# Mixer or response model: which one matters for a long metal cell?

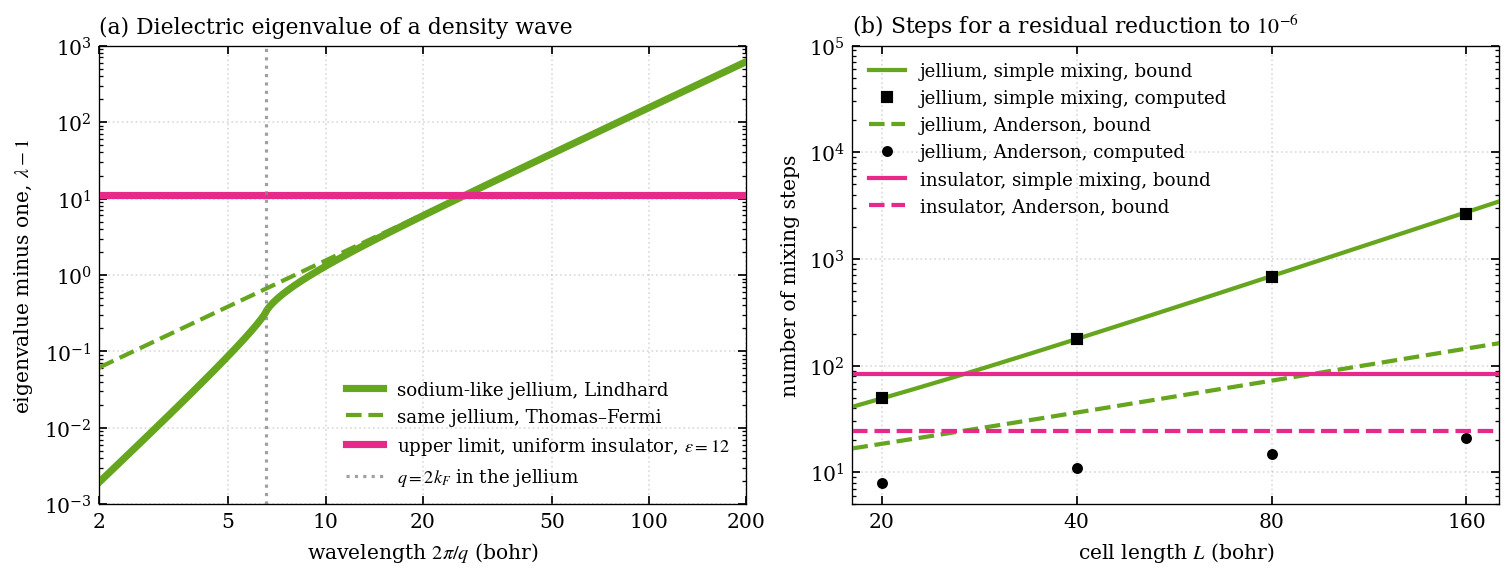

**Question.** I'm extending a sodium-like metal cell to 120 bohr along one axis. How do I get a step budget from this plot, and should I first improve the mixer or the response model?

**Reply.** The mixer. It changes the step count far more than the response model does, with or without exchange-correlation response.

## From wavelength to steps

The longest density wave that fits your cell has wavelength $L = 120$ bohr. On the thick green curve in (a), that gives $\lambda-1\approx 220$, where $\lambda$ is the factor by which the dielectric operator multiplies that wave. For large $\lambda$, simple mixing with optimal damping needs at most about

$$N\approx\frac{\lambda}{2}\ln 10^6\approx 6.9\times 221\approx 1500$$

steps. Check this against the solid green line in (b).

For Anderson mixing, interpolate between the last two black circles. Your budget falls by nearly two orders of magnitude. Don't use the dashed green line as a forecast: it is a guarantee based only on the largest eigenvalue, and at your length it is about six times too high.

Panel (a) shows why. The waves along the axis have wavelengths $L/m$, with $m=1,2,\dots$ Even at 160 bohr, only six of them lie above $\lambda-1=10$; the rest crowd down towards $\lambda=1$. Anderson mixing can cancel the few large eigenvalues individually, while simple mixing has to damp its step for the largest one.

To see when being a metal starts to hurt, find where green meets magenta in (a). The solid pair in (b) crosses at the same length, and so does the dashed pair, because each bound depends on the largest eigenvalue alone. Beyond that length, the metal has a worse guarantee than the model insulator with $\epsilon=12$.

## Where the response model counts

At the left edge of (a), Thomas–Fermi and Lindhard differ by a factor of about 30. But the axis shows $\lambda-1$, and the mixer works with $\lambda$, which changes there by only 6%. At the long-wave end, which sets the cost, the curves merge. The computed points use Thomas–Fermi; switching to Lindhard at 160 bohr moves simple mixing from 2639 to 2716 steps and Anderson by a single step.

The figure leaves out exchange-correlation response. With a local-density kernel at 160 bohr, simple mixing takes 9817 steps with Thomas–Fermi but 2812 with Lindhard; Anderson takes 29 and 19. The response model now matters, but the mixer still matters far more. The kernel can push short-wave eigenvalues below 1, and how far depends on the response at the left of (a), so get the short waves right before trusting a budget that includes it.

All these counts assume a start close to self-consistency, a Coulomb-weighted residual and, for Anderson, the full history. If you truncate the history, treat the circles as a best case.